\section*{Perturbation order of singles, doubles, triples and quadruples}

\subsection*{Premises and conventions}

\begin{enumerate}
\item $N$ electrons occupy a finite orthonormal basis of real spin orbitals. At fixed nuclei the Hamiltonian is
\begin{equation}
H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqvw}\langle pq\|vw\rangle\,a_p^\dagger a_q^\dagger a_w a_v ,
\label{eq:H}
\end{equation}
with $\langle pq\|vw\rangle=\langle pq|vw\rangle-\langle pq|wv\rangle$ in physicists' notation.
\item The reference $\Phi_0$ is a canonical Hartree--Fock (HF) determinant of energy $E_{\rm HF}$. With $i,j$ occupied and $a,b$ virtual,
\begin{equation}
f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle=\varepsilon_p\delta_{pq}.
\label{eq:fock}
\end{equation}
\item There is a gap: $\varepsilon_a>\varepsilon_i$ for all $a$ and $i$.
\end{enumerate}

The \emph{rank} of a determinant $\Phi_\mu$ is the number of occupied spin orbitals of $\Phi_0$ replaced by virtual ones. Ranks 1 to 4 are singles (S), doubles (D), triples (T) and quadruples (Q); $P_r$ projects onto rank $r$. Configuration interaction (CI) diagonalises $H$ in a space of determinants: ranks up to 2 for CISD, up to 4 for CISDTQ, all ranks for full CI.

\subsection*{M\o ller--Plesset partitioning}

Measure energies from $E_{\rm HF}$ and set
\begin{equation}
H(\lambda)=H_0+\lambda W,\qquad
H_0=\sum_p\varepsilon_p a_p^\dagger a_p-\sum_i\varepsilon_i,\qquad
W=H-E_{\rm HF}-H_0 .
\end{equation}
Then $H(1)=H-E_{\rm HF}$. The subtracted constants change the energy at orders 0 and 1 and leave the eigenvectors unchanged. Each determinant is an eigenvector of $H_0$:
\begin{equation}
H_0\Phi_\mu=\Delta_\mu\Phi_\mu,\qquad
\Delta_\mu=\sum_{a\ \rm filled}\varepsilon_a-\sum_{i\ \rm emptied}\varepsilon_i .
\end{equation}
Here $\Delta_0=0$, and premise 3 gives $\Delta_\mu>0$ for $\mu\ne0$. A simple eigenvalue of a finite Hermitian matrix and its eigenvector depend analytically on $\lambda$, so near $\lambda=0$
\begin{equation}
E=\sum_{n\ge1}\lambda^nE^{(n)},\qquad
\Psi=\sum_{n\ge0}\lambda^n\Psi^{(n)},\qquad \Psi^{(0)}=\Phi_0 .
\end{equation}
Use intermediate normalisation, $\langle\Phi_0|\Psi\rangle=1$, and write $c_\mu^{(n)}=\langle\Phi_\mu|\Psi^{(n)}\rangle$. ``Order'' means the power of $\lambda$ in these series. Convergence at $\lambda=1$ is not assumed.

\subsection*{Two selection rules}

Each term of \eqref{eq:H} moves at most two electrons, and $H_0$ is diagonal. Hence
\begin{equation}
P_rWP_s=0\qquad\text{for }|r-s|>2 .
\label{eq:band}
\end{equation}
By construction $\langle\Phi_0|W|\Phi_0\rangle=0$. The Slater--Condon rules and \eqref{eq:fock} give Brillouin's theorem, $\langle\Phi_i^a|W|\Phi_0\rangle=f_{ai}=0$. With \eqref{eq:band}, $W\Phi_0$ therefore consists of doubles:
\begin{equation}
W\Phi_0=P_2W\Phi_0=\sum_{i<j}\sum_{a<b}\langle ab\|ij\rangle\,\Phi_{ij}^{ab},\qquad
\Phi_{ij}^{ab}=a_a^\dagger a_b^\dagger a_ja_i\Phi_0 .
\label{eq:brill}
\end{equation}

\subsection*{The recursion}

Collect the power $\lambda^n$, $n\ge1$, in $H(\lambda)\Psi=E\Psi$:
\begin{equation}
H_0\Psi^{(n)}+W\Psi^{(n-1)}=\sum_{k=1}^{n}E^{(k)}\Psi^{(n-k)} .
\label{eq:order}
\end{equation}
Projection onto $\Phi_0$ gives
\begin{equation}
E^{(n)}=\langle\Phi_0|W|\Psi^{(n-1)}\rangle,\qquad E^{(1)}=0 .
\label{eq:En}
\end{equation}
Define $G=\sum_{\mu\ne0}|\Phi_\mu\rangle\langle\Phi_\mu|/\Delta_\mu$. It inverts $H_0$ on the excited determinants, annihilates $\Phi_0$ and preserves rank. Applied to \eqref{eq:order} it gives
\begin{equation}
\Psi^{(n)}=-G\Big[W\Psi^{(n-1)}-\sum_{k=2}^{n-1}E^{(k)}\Psi^{(n-k)}\Big].
\label{eq:rec}
\end{equation}

\subsection*{Orders in the wavefunction}

\emph{First order.} By \eqref{eq:brill}, $\Psi^{(1)}$ consists of doubles:
\begin{equation}
\Psi^{(1)}=-GW\Phi_0=-\sum_{i<j}\sum_{a<b}
\frac{\langle ab\|ij\rangle}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}\,\Phi_{ij}^{ab}.
\label{eq:psi1}
\end{equation}

\emph{Second order.} By \eqref{eq:band}, $W$ takes rank 2 to ranks 0 to 4, and $G$ removes rank 0. Thus $\Psi^{(2)}=-GW\Psi^{(1)}$ lies in ranks 1 to 4, with
\begin{equation}
c_\mu^{(2)}=-\frac1{\Delta_\mu}\sum_{\kappa\in\rm D}\langle\Phi_\mu|W|\Phi_\kappa\rangle\,c_\kappa^{(1)} .
\label{eq:psi2}
\end{equation}
Singles, triples and quadruples all appear here, through their coupling to the doubles.

\emph{Any order.} Suppose $\Psi^{(k)}$ has rank at most $2k$ for every $k<n$, as holds for $k=0$. In \eqref{eq:rec} the first term then has rank at most $2(n-1)+2=2n$, and the sum has rank at most $2(n-2)$. By induction,
\begin{equation}
P_r\Psi^{(n)}=0\qquad\text{for }r>2n .
\label{eq:rank}
\end{equation}
Rank $r$ thus enters no earlier than order $\lceil r/2\rceil$. Brillouin's theorem delays the singles by one further order.

\subsection*{The energy through fourth order}

Insert \eqref{eq:rec} into \eqref{eq:En} and use $-\langle\Phi_0|WG=\langle\Psi^{(1)}|$:
\begin{align}
E^{(2)}&=-\sum_{i<j}\sum_{a<b}\frac{\langle ab\|ij\rangle^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},
\label{eq:E2}\\
E^{(3)}&=\langle\Psi^{(1)}|W|\Psi^{(1)}\rangle,
\label{eq:E3}\\
E^{(4)}&=\langle\Psi^{(1)}|W|\Psi^{(2)}\rangle-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle .
\end{align}
The doubles suffice for $E^{(2)}$ and $E^{(3)}$. Projecting \eqref{eq:order} with $n=2$ onto $\Psi^{(2)}$ gives $\langle\Psi^{(2)}|W|\Psi^{(1)}\rangle=-\langle\Psi^{(2)}|H_0|\Psi^{(2)}\rangle$, so
\begin{equation}
E^{(4)}=-\sum_{\mu\in\rm S,D,T,Q}\Delta_\mu\big(c_\mu^{(2)}\big)^2-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle .
\label{eq:E4}
\end{equation}
Singles, triples and quadruples first appear in the energy here.

\subsection*{The error from omitting determinants}

Let $X$ project onto any set of omitted excited determinants, and let $\Pi=1-X$. Both commute with $H_0$ and $G$. Let $E_\Pi$, $\Psi_\Pi$ be the CI solution in the retained space that starts from $\Phi_0$ at $\lambda=0$, intermediately normalised. Let $\nu$ be the lowest order at which the full wavefunction has an omitted component:
\begin{equation}
X\Psi=\lambda^\nu\chi+O(\lambda^{\nu+1}),\qquad \chi=X\Psi^{(\nu)}\ne0 .
\label{eq:chi}
\end{equation}
If no such order exists, $\Psi$ lies in the retained space and $E_\Pi=E$.

\emph{Step 1: the wavefunctions agree below order $\nu$.} The truncated problem obeys \eqref{eq:En} and \eqref{eq:rec} with $W$ replaced by $\Pi W\Pi$. Both series start from $\Phi_0$. If they agree through order $k-1$, then \eqref{eq:En} gives equal energies through order $k$, and \eqref{eq:rec} gives $\Psi_\Pi^{(k)}=\Pi\Psi^{(k)}$. For $k<\nu$ this equals $\Psi^{(k)}$, which completes the induction.

\emph{Step 2: the residual.} Apply $X$ to \eqref{eq:order} for $n\le\nu$. The right side contains wavefunctions of order below $\nu$ and drops out:
\begin{equation}
XW\Psi^{(n-1)}=-H_0X\Psi^{(n)} .
\end{equation}
This vanishes for $n<\nu$ and equals $-H_0\chi$ for $n=\nu$. With step 1,
\begin{equation}
\lambda XW\Psi_\Pi=-\lambda^\nu H_0\chi+O(\lambda^{\nu+1}).
\label{eq:res}
\end{equation}

\emph{Step 3: the energy difference.} The CI equation $\Pi H(\lambda)\Psi_\Pi=E_\Pi\Psi_\Pi$ and $XH_0\Psi_\Pi=0$ give
\begin{equation}
H(\lambda)\Psi_\Pi=E_\Pi\Psi_\Pi+\lambda XW\Psi_\Pi .
\end{equation}
Project onto $\Psi$ and use $\langle\Psi|H(\lambda)=E\langle\Psi|$:
\begin{equation}
(E_\Pi-E)\langle\Psi|\Psi_\Pi\rangle=-\langle X\Psi|\lambda XW\Psi_\Pi\rangle .
\end{equation}
Insert \eqref{eq:chi}, \eqref{eq:res} and $\langle\Psi|\Psi_\Pi\rangle=1+O(\lambda^2)$:
\begin{equation}
\boxed{\,E_\Pi-E=\lambda^{2\nu}\sum_{\mu\ \rm omitted}\Delta_\mu\big(c_\mu^{(\nu)}\big)^2+O(\lambda^{2\nu+1})\,}
\label{eq:main}
\end{equation}
The sum is positive, since $\Delta_\mu>0$ and $\chi\ne0$. Determinants that enter the wavefunction at order $\nu$ therefore enter the energy at order $2\nu$. A space containing $\Psi^{(0)},\dots,\Psi^{(n)}$ has $\nu\ge n+1$, so its CI energy is correct through order $2n+1$. This is Wigner's $2n+1$ rule for CI.

\subsection*{Result}

Apply \eqref{eq:main} to one rank at a time, using \eqref{eq:psi1}, \eqref{eq:psi2} and \eqref{eq:rank}. Under premises 1 to 3 the earliest orders are:

\begin{center}
\begin{tabular}{lcc}
\hline
Rank & Wavefunction & Energy\\
\hline
2 (D) & 1 & 2\\
1, 3, 4 (S, T, Q) & 2 & 4\\
5, 6 & 3 & 6\\
$2n-1$, $2n$ with $n\ge2$ & $n$ & $2n$\\
\hline
\end{tabular}
\end{center}

A rank enters later if all its coefficients vanish at the listed order.

By \eqref{eq:rank}, CI truncated after rank $2n$ contains $\Psi^{(0)},\dots,\Psi^{(n)}$ and is correct through order $2n+1$. Thus CISD is correct through third order and CISDTQ through fifth:
\begin{align}
E_{\rm CISD}-E&=A_4\lambda^4+O(\lambda^5),&
A_4&=\sum_{\mu\in\rm T,Q}\Delta_\mu\big(c_\mu^{(2)}\big)^2,
\label{eq:A4}\\
E_{\rm CISDTQ}-E&=A_6\lambda^6+O(\lambda^7),&
A_6&=\sum_{\text{ranks }5,6}\Delta_\mu\big(c_\mu^{(3)}\big)^2 .
\label{eq:A6}
\end{align}
Adding triples to CISD leaves the quadruples term of $A_4$, so it gains no order while that term is nonzero.

\subsection*{Illustration: a model of N$_2$ at $R_e$ and $1.5\,R_e$}

Model the triple bond as three mutually noninteracting bonds $\beta=\sigma,\pi_x,\pi_y$. Each holds two electrons in two orthonormal site orbitals, one per atom. The site energy is zero, the hopping integral $-t_\beta$, the on-site repulsion $U$ and the intersite repulsion $\gamma$; all other integrals are zero.

The bonding and antibonding orbitals $\phi_\pm$ are the normalised sum and difference of the site orbitals. Their Coulomb integrals all equal $J=(U+\gamma)/2$, and their exchange integral is $K=(U-\gamma)/2$. The Fock matrix for doubly occupied $\phi_+$ is diagonal by symmetry, with
\begin{equation}
\varepsilon_+=-t_\beta+J,\qquad \varepsilon_-=t_\beta+2J-K,\qquad
\Delta_\beta=2(\varepsilon_--\varepsilon_+)=4t_\beta+2\gamma .
\end{equation}
Premise 3 holds for positive $t_\beta$ and $\gamma$. The determinants $\phi_+^2$ and $\phi_-^2$ are coupled by $K$, and their diagonal elements of $H$ differ by $4t_\beta=\Delta_\beta-2\gamma$. In this basis one bond has
\begin{equation}
H_\beta(\lambda)=\begin{pmatrix}0&\lambda K\\ \lambda K&\Delta_\beta-2\gamma\lambda\end{pmatrix},\qquad
E_\beta=\frac{\Delta_\beta-2\gamma\lambda}{2}-\sqrt{\frac{(\Delta_\beta-2\gamma\lambda)^2}{4}+\lambda^2K^2},
\label{eq:bond}
\end{equation}
and $E=\sum_\beta E_\beta$. Determinants with one electron in each of $\phi_\pm$ are odd under interchange of the bond's site orbitals and do not couple to this pair. Odd ranks therefore vanish in this model.

The eigenvector of one bond is $\phi_+^2+[\lambda x_\beta+O(\lambda^2)]\,\phi_-^2$ with $x_\beta=-K/\Delta_\beta$, and $\Psi$ is the product over bonds. A determinant with $n$ doubly excited bonds has rank $2n$ and leading coefficient $\lambda^n\prod x_\beta$, taken over those bonds. For $K\ne0$ the even ranks thus enter at the orders tabulated above. Equations \eqref{eq:E2}, \eqref{eq:E3}, \eqref{eq:A4} and \eqref{eq:A6} become
\begin{align}
E^{(2)}&=-\sum_\beta\Delta_\beta x_\beta^2,&
E^{(3)}&=-2\gamma\sum_\beta x_\beta^2,\\
A_4&=\sum_{\beta<\beta'}(\Delta_\beta+\Delta_{\beta'})\,x_\beta^2x_{\beta'}^2,&
A_6&=\Big(\sum_\beta\Delta_\beta\Big)\prod_\beta x_\beta^2 .
\end{align}

All parameters are assumed, so the results are those of the model and not of the molecule. Take $U=16$~eV at both bond lengths $R$. At the equilibrium length $R_e$ take $t_\sigma=8$~eV, $t_\pi=4$~eV and $\gamma=9$~eV. At $1.5\,R_e$ take $t_\sigma=4$~eV, $t_\pi=1.5$~eV and, assuming $\gamma\propto1/R$, $\gamma=6.0$~eV.

The CISD, CISDTQ and full CI energies are the lowest eigenvalues of $\sum_\beta H_\beta(1)$ among the 4, 7 and 8 determinants with at most one, two and three doubly excited bonds.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $R_e$ & $1.5\,R_e$\\
\hline
$x_\sigma$ & $-0.070$ & $-0.179$\\
$x_\pi$ & $-0.103$ & $-0.278$\\
$E^{(2)}$ (eV) & $-0.966$ & $-3.671$\\
$E^{(3)}$ (eV) & $-0.470$ & $-2.235$\\
$E_{\rm CISD}$ (eV) & $-1.744$ & $-5.507$\\
$E_{\rm CISDTQ}$ (eV) & $-1.841$ & $-6.951$\\
$E$, full CI (eV) & $-1.843$ & $-7.096$\\
\hline
$E_{\rm CISD}-E$ (meV) & $98.8$ & $1588.5$\\
$A_4$ (meV) & $16.4$ & $440.7$\\
$E_{\rm CISDTQ}-E$ (meV) & $1.32$ & $144.5$\\
$A_6$ (meV) & $0.065$ & $12.2$\\
\hline
\end{tabular}
\end{center}

The errors start at fourth and sixth order at both lengths. Stretching lowers $\Delta_\beta$ and raises $K$, so each $|x_\beta|$ grows; $A_4$ rises by a factor of 27 and $A_6$ by a factor of 187. At $\lambda=1$ each error exceeds its leading term. The share of the correlation energy $E$ recovered by CISD falls from 94.6\% to 77.6\%, and that recovered by CISDTQ from 99.93\% to 97.96\%.

The CISD and CISDTQ errors approach straight lines of slope 4 and 6 at small $\lambda$ in the logarithmic plot, which compares them with $A_4\lambda^4$ and $A_6\lambda^6$ for the model at $1.5\,R_e$. As $\lambda$ grows, higher orders lift both errors above these leading terms, by factors of 3.6 for CISD and 12 for CISDTQ at $\lambda=1$.

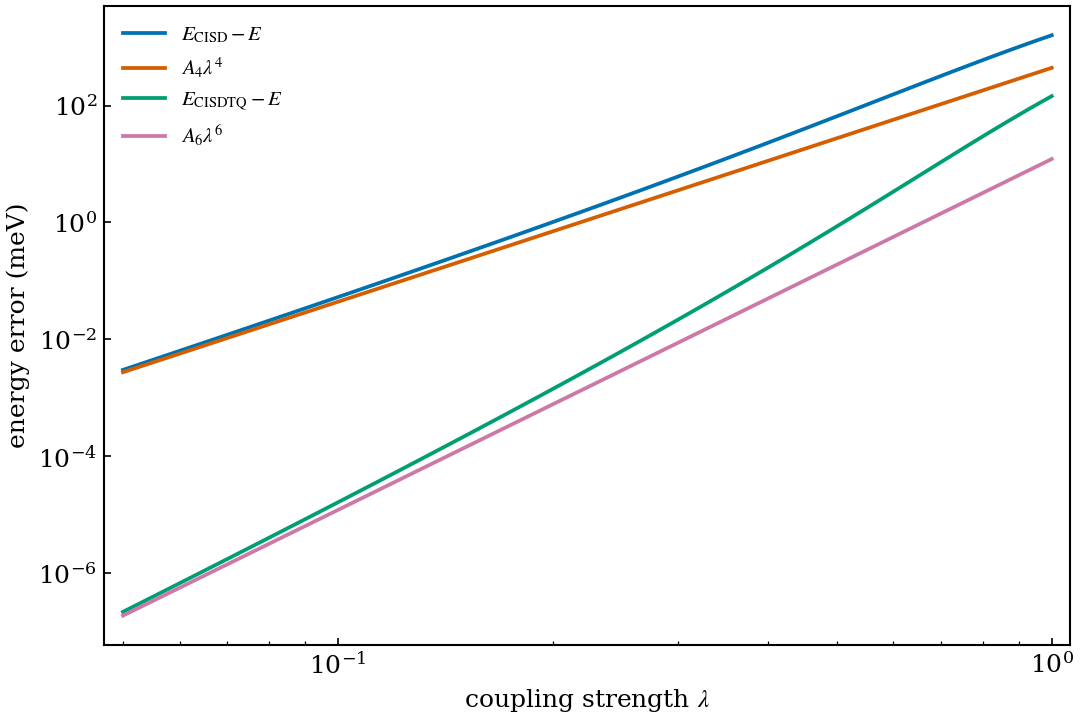

